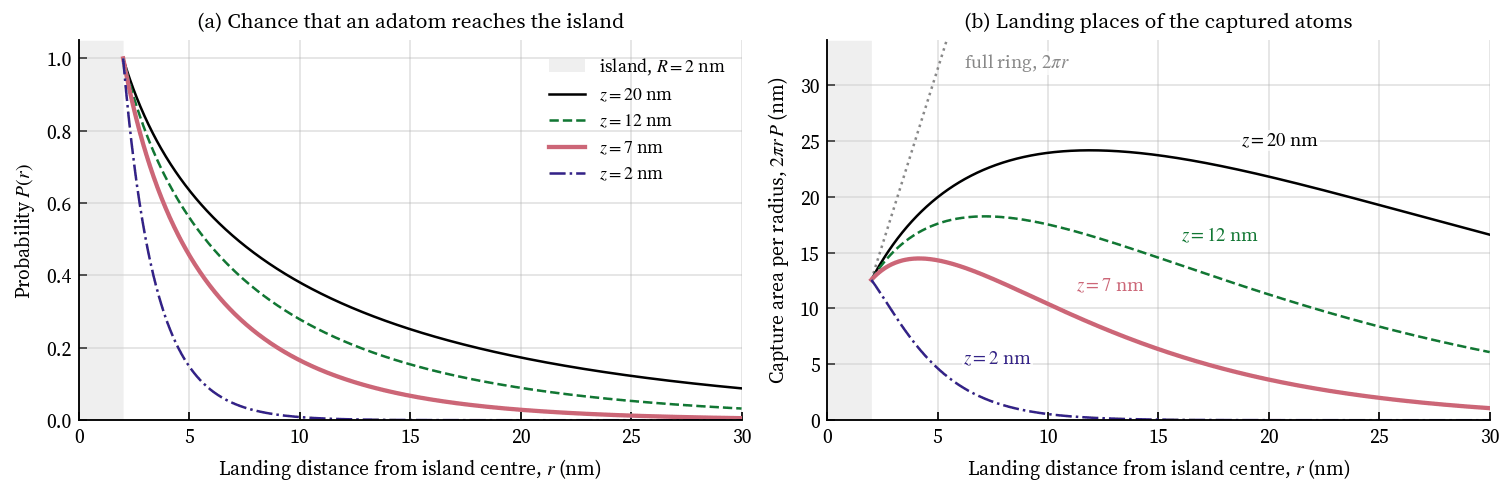

Atoms land evenly on a surface and wander until something captures them. Here one round island absorbs every atom that touches its edge. All the other islands are replaced by a uniform medium that removes atoms at a constant rate; the screening length $z$ is large when that loss is slow. The curves are the exact solution of this diffusion model.

**1. Read (a) as a property of a place.** Choose a landing distance $r$. The height is the chance $P$ that an atom starting there reaches the island before the medium takes it.

**2. Read (b) as a property of a ring.** A thin ring of radius $r$ has an area of $2\pi r$ per unit width, so more atoms land on wider rings. Multiplying by $P$ keeps only those that the island gets. A curve in (b) rises as long as the ring grows faster, in proportion, than the chance falls. For $z=2$ nm this never happens outside the island.

**3. Read areas, not heights.** Height and width in (b) are both in nm, so the area under a curve is in nm². It is the island's capture area: the patch of surface whose whole supply of atoms would equal the island's catch. One grid box is $5\times5=25$ nm².

**4. Use the area to find $z$.** Suppose there are $N=0.005$ islands per nm². If they share the arriving atoms equally, each must have a capture area of $1/N=200$ nm², or eight boxes. Count boxes under the curves, joining the partial ones and allowing for any tail beyond 30 nm. One of the four fits.

In the algebra, this step is an equation for $z$ with a single root. In the figure, you can see why there is only one: outside the island the curves are nested and never cross. Slower loss raises the chance at every distance, so the area can only grow with $z$.

**5. Test the idea of a territory.** Now give the island a zone with a sharp border, inside which it catches everything. To hold 200 nm² outside the island, the zone must reach

$$r=\sqrt{2^2+\frac{200}{\pi}}\approx 8.2\ \text{nm}.$$

Go to that distance on your chosen curve in (a) and read how likely capture still is. Then return to (b) and count the boxes to the right of 8.2 nm. With the tail, you should find between four and five of the eight: more than half of the captured atoms landed outside the "territory". The island makes up for the many atoms it loses nearby with a thin harvest from a very large surround.

The far part of that harvest is also where the model is weakest, since real neighbouring islands sit at definite places and are not a uniform medium.